# Response of a single-reference 4f overlap operator

## Question

An ultrasoft pseudopotential for cerium in a model of a cerium-oxide gate layer treats the 4f channel ($l=3$) with a single reference. Hartree atomic units are used: lengths in bohr, energies in hartree. All radial functions are real, and $u(r)=r\,R(r)$ denotes the radial function multiplied by $r$.

The all-electron reference is the 4f state of the potential $-Z/r$ with an assumed effective charge $Z$ = 16. With $\kappa=Z/4$,

$$u(r)=N r^4e^{-\kappa r},\qquad N^2=\frac{(2\kappa)^9}{8!},\qquad \varepsilon=-\frac{\kappa^2}{2}.$$

Let $s=\kappa r_c$ and $w=1-r^2/r_c^2$. The pseudo-function equals $u$ for $r\ge r_c$, and inside it is

$$\tilde u(r)=N r^4e^{-s}G,\qquad G=1+\frac{s}{2}\,w+\frac{s(s+1)}{8}\,w^2 .$$

The local potential is $-Z/r$ outside $r_c$ and $V_{loc}=-\dfrac{Z}{2r_c}\left(3-\dfrac{r^2}{r_c^2}\right)$ inside. The reference setting has $r_c$ = 1.5 bohr. Charge is counted in a sphere of fixed radius $R$ = 1.8 bohr and is given per electron.

Construct the dual projector and the overlap operator $S$. Then predict, first by reasoning and then by calculation, the response to each of these changes, made one at a time:

1. The radius $r_c$ is raised to 1.65 bohr.
2. The effective charge $Z$ is raised to 17.6.
3. The term $Uw$ with $U$ = 2 hartree is added to $V_{loc}$ inside $r_c$.
4. The normalising coefficient $B$ of the projector is too large in magnitude by the fraction $\delta$ = 0.05.
5. $S$ is replaced by 1, and the pseudo-function is rescaled to unit norm.

The numbers are those of this model.

## Solution

### Dual projectors and recovery of the overlap

For any number of references, define

$$|\chi_i\rangle=(\varepsilon_i-T-V_{loc})|\phi_i\rangle,\quad B_{ij}=\langle\phi_i|\chi_j\rangle,\quad |\beta_i\rangle=\sum_j(B^{-1})_{ji}|\chi_j\rangle,$$

with $B$ invertible. Since $\langle\chi_k|\phi_j\rangle=B_{jk}^*$,

$$\langle\beta_i|\phi_j\rangle=\sum_k (B^{-1})_{ki}^*\,B_{jk}^*=\left[(BB^{-1})_{ji}\right]^*=\delta_{ij}.$$

Outside $r_c$ each $\phi_i$ equals $\psi_i$ and $V_{loc}$ equals the all-electron potential, so $\chi_i$ and $\beta_i$ vanish there. Let $q_{ij}$ be the integral of $\psi_i^*\psi_j-\phi_i^*\phi_j$ over the sphere $r<r_c$, and set $S=1+\sum_{ij}q_{ij}|\beta_i\rangle\langle\beta_j|$. For $R\ge r_c$, duality collapses the double sum:

$$\langle\phi_i|S|\phi_j\rangle_R=\langle\phi_i|\phi_j\rangle_R+q_{ij}=\langle\psi_i|\psi_j\rangle_R .$$

With one radial reference, $B$ and $q$ are numbers for each magnetic quantum number $m$. Different $m$ do not mix, because the spherical harmonics are orthogonal. Hence

$$\beta=\frac{\chi}{B},\qquad \langle\beta|\phi\rangle=1,\qquad q=\int_0^{r_c}(u^2-\tilde u^2)\,dr .$$

### The reference setting

**Sign of $q$.** Put $t=\kappa^2r^2$ and $F(t)=e^{-\sqrt t}$. The inner pseudo-function is $Nr^4$ times the second-order Taylor polynomial of $F$ about $t_0=s^2$. The third derivative is

$$F'''(s^2)=-e^{-s}\,\frac{s^2+3s+3}{8s^5}<0 .$$

For $0<t<t_0$ the Taylor remainder is $F'''(\xi)(t-t_0)^3/6$, with $\xi$ between $t$ and $t_0$. Both factors are negative, so the remainder is positive and $u>\tilde u>0$. Therefore $q>0$.

**Size of $q$.** The all-electron charge inside a radius $\sigma/\kappa$ is

$$P(\sigma)=1-e^{-2\sigma}\sum_{k=0}^{8}\frac{(2\sigma)^k}{k!}.$$

For the pseudo-charge, let $x=r/r_c$ and $I_k=\int_0^1x^8(1-x^2)^k\,dx$. Integration by parts gives $I_0=1/9$ and $I_k=\dfrac{2k}{2k+9}I_{k-1}$. Expanding $G^2$ then yields

$$q(s)=P(s)-C(s)\left[I_0+sI_1+\frac{s(2s+1)}{4}I_2+\frac{s^2(s+1)}{8}I_3+\frac{s^2(s+1)^2}{64}I_4\right],$$

$$C(s)=\frac{(2s)^9e^{-2s}}{8!}.$$

Here $s$ = 6. The all-electron charge inside $r_c$ is 0.845, the pseudo-charge is 0.365, and $q$ = 0.480.

**The projector.** On a radial function with $l=3$, $T$ acts as $-\tfrac12\,d^2/dr^2+6/r^2$. Applying $\varepsilon-T-V_{loc}$ to $\tilde u$ gives $\chi=\kappa^2Nr^4e^{-s}h$ with

$$h=\frac{s-8-\tfrac{11}{2}(s+1)w}{2s}+\left[-\frac12+\frac{2(2+w)}{s}\right]G,$$

$$B=\kappa^2C(s)\int_0^1x^8\,G\,h\,dx .$$

At $r_c$, where $w=0$ and $G=1$, the terms of $h$ cancel, so $\chi$ goes continuously to zero. The integral gives $B$ = −0.880 hartree. It is nonzero, so the dual projector exists.

**Recovered charge.** In the sphere of radius $R$,

$$\langle\phi|S|\phi\rangle_R=P(\kappa R),$$

which equals 0.949.

### Change 1: larger pseudisation radius

**Reasoning.** Differentiating a second-order Taylor polynomial with respect to its expansion point leaves one term, $F'''(t_0)(t-t_0)^2/2$. With $dt_0/ds=2s$, at fixed $r$ this becomes

$$\frac{\partial\tilde u}{\partial r_c}=-\kappa N r^4e^{-s}\,\frac{s^2+3s+3}{8}\,w^2<0 .$$

The pseudo-function is lowered throughout the interior. The moving upper limit of the integral for $q$ contributes nothing, because $u=\tilde u$ at $r_c$. Hence $q$ must rise.

The recovered charge in the fixed sphere must not change. It equals $\langle\psi|\psi\rangle_R$, and $r_c$ does not enter $\psi$. The loss in smooth charge is returned by $q$.

**Calculation.** The derivative of $q$ is

$$\frac{dq}{ds}=C(s)\,\frac{s^2+3s+3}{4}\left[I_2+\frac s2I_3+\frac{s(s+1)}8I_4\right].$$

At the reference setting it equals 0.222. The step in $s$ is 0.600, so the first-order prediction is a rise of 0.133. The full formula gives $q$ = 0.608, a rise of 0.128.

The new coefficient is $B$ = −0.768 hartree, again nonzero. The recovered charge stays at 0.949.

The rise of $q$ mirrors the fall of the smooth charge $\langle\phi|\phi\rangle_R$, so their sum, the recovered charge, stays level. The three charges are plotted against $r_c$ at fixed $Z$ = 16 and $R$ = 1.8 bohr.

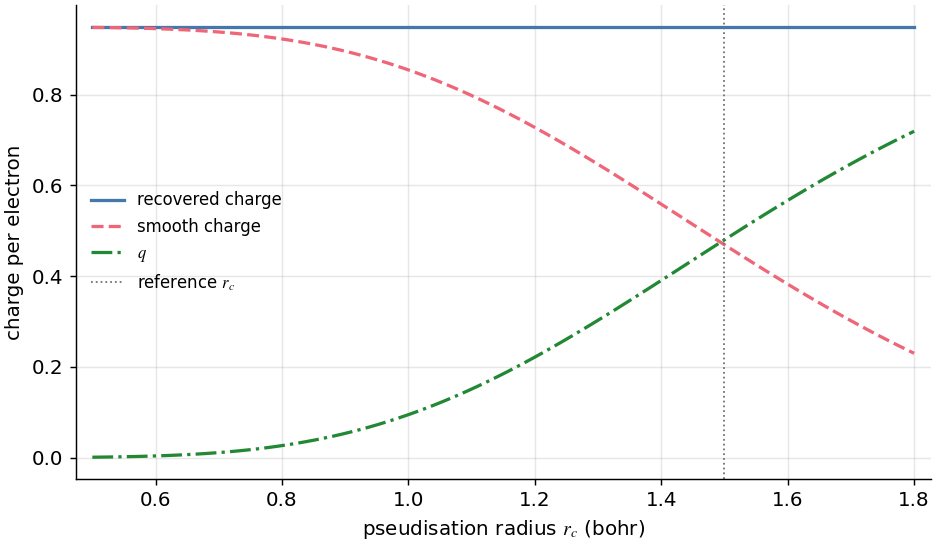

### Change 2: larger effective charge

**Reasoning.** The closed form of $q$ contains $Z$ and $r_c$ through $s=Zr_c/4$ alone. Raising $Z$ at fixed $r_c$ therefore raises $q$, just as raising $r_c$ at fixed $Z$ does. Both changes multiply $s$ by the same factor 1.10, so they must give the same $q$.

The recovered charge distinguishes them. A larger $Z$ contracts $\psi$ itself, and $P(\kappa R)$ increases with $\kappa$. The response in the fixed sphere is now positive.

**Calculation.** The new value is $q$ = 0.608, a rise of 0.128. For the recovered charge, put $\sigma=\kappa R$. The derivative of the sum in $P$ telescopes to

$$\frac{dP}{d\sigma}=\frac{2(2\sigma)^8e^{-2\sigma}}{8!}.$$

The first-order prediction is a rise of 0.0368. The full change is from 0.949 to 0.976, a rise of 0.0269. The first-order value is the larger one, because $\sigma^8e^{-2\sigma}$ falls for $\sigma>4$ and $\sigma$ starts at 7.20.

The coefficient $B$ has the form $\kappa^2$ times a function of $s$. It becomes −0.929 hartree, which is the value of change 1 multiplied by $(\kappa_{new}/\kappa_{old})^2$ = 1.21.

### Change 3: a more repulsive local potential

**Reasoning.** The functions $\psi$ and $\phi$ are held fixed, so $q$ is fixed. The new $\chi_U=\chi-Uw\phi$ is divided by its own coefficient,

$$B_U=B-UK_1,\qquad K_1=\langle\phi|w|\phi\rangle_{r_c}>0 .$$

Thus $\langle\beta_U|\phi\rangle=1$ still holds as long as $B_U\ne0$. The recovered charge of the reference has zero response.

The operator $S$ itself does change, and this appears for a function that is not proportional to $\phi$. Deform the interior to $\phi+\eta w\phi$ with small real $\eta$. The first-order change of its $S$-norm is $2\eta M$, where

$$M=K_1+q\,\langle\beta_U|w\phi\rangle .$$

Let $K_2=\langle\phi|w^2|\phi\rangle_{r_c}$ and $\tau=\langle\beta|w\phi\rangle$ for the original projector. Since $B<0$ and $U>0$,

$$\langle\beta_U|w\phi\rangle=\frac{|B|\,\tau+UK_1\,(K_2/K_1)}{|B|+UK_1}.$$

This is a weighted mean with positive weights. The added repulsion pulls the projection from $\tau$ towards $K_2/K_1$.

**Calculation.** The integrals give $K_1$ = 0.126, $\tau$ = 0.304 and $K_2/K_1$ = 0.457. The target lies above the starting value, so the projection and $M$ must rise.

The coefficient moves from −0.880 to −1.13 hartree. The projection moves to 0.338, and $M$ moves from 0.271 to 0.288. The recovered charge of the reference remains 0.949.

With the opposite sign of $U$ the coefficient approaches zero. It vanishes at $U=B/K_1$ = −7.00 hartree, where no dual projector can be formed from $\chi_U$.

### Change 4: an error in the normalising coefficient

**Reasoning.** Here $\chi$ and $q$ are correct, but the projector is $\chi/[(1+\delta)B]$. Duality fails, and $\langle\beta|\phi\rangle=1/(1+\delta)$ is below one. The projector enters $S$ twice, so for small $\delta$ the recovered charge changes by $-2\delta q$. The sign is negative because $q>0$.

**Calculation.** The first-order prediction is −0.0480. The full change is

$$\Delta=q\left[\frac1{(1+\delta)^2}-1\right],$$

which equals −0.0446. The recovered charge falls from 0.949 to 0.904. The full loss is smaller than the first-order loss because

$$\frac1{(1+\delta)^2}-1+2\delta=\frac{\delta^2(3+2\delta)}{(1+\delta)^2}>0 .$$

### Change 5: replacing $S$ by 1

**Reasoning.** Over all space $\langle\phi|S|\phi\rangle=\langle\psi|\psi\rangle=1$, so $\langle\phi|\phi\rangle=1-q$. Without $S$, unit norm requires multiplying $\phi$ by $(1-q)^{-1/2}$. This factor exceeds one, and it also multiplies the tail outside $r_c$, where $\phi$ had matched $\psi$. The charge outside $r_c$ must become too large.

**Calculation.** The outside charge is multiplied by $1/(1-q)$ = 1.92. It rises from $1-P(s)$ = 0.155 to 0.298, an excess of 0.143 per electron.

### Summary of responses

The recovered charge refers to the fixed sphere of radius $R$. In change 5 the affected quantity is the charge outside $r_c$.

| Change | Response of $q$ | Response of the charge |
|---|---|---|
| 1. Larger $r_c$ | rises by 0.128 | recovered charge unchanged |
| 2. Larger $Z$ | rises by 0.128 | recovered charge rises by 0.0269 |
| 3. More repulsive $V_{loc}$ | unchanged | recovered charge unchanged |
| 4. $B$ too large in magnitude | unchanged | recovered charge falls by 0.0446 |
| 5. $S$ replaced by 1 | omitted | outside charge rises by 0.143 |

Changes 1 and 3 alter the construction but keep duality and the correct $q$, so the reference overlap stays the all-electron one. Change 2 alters $\psi$, and the recovered charge follows it. Changes 4 and 5 break the identity: one spoils $\langle\beta|\phi\rangle=1$, the other removes $q$.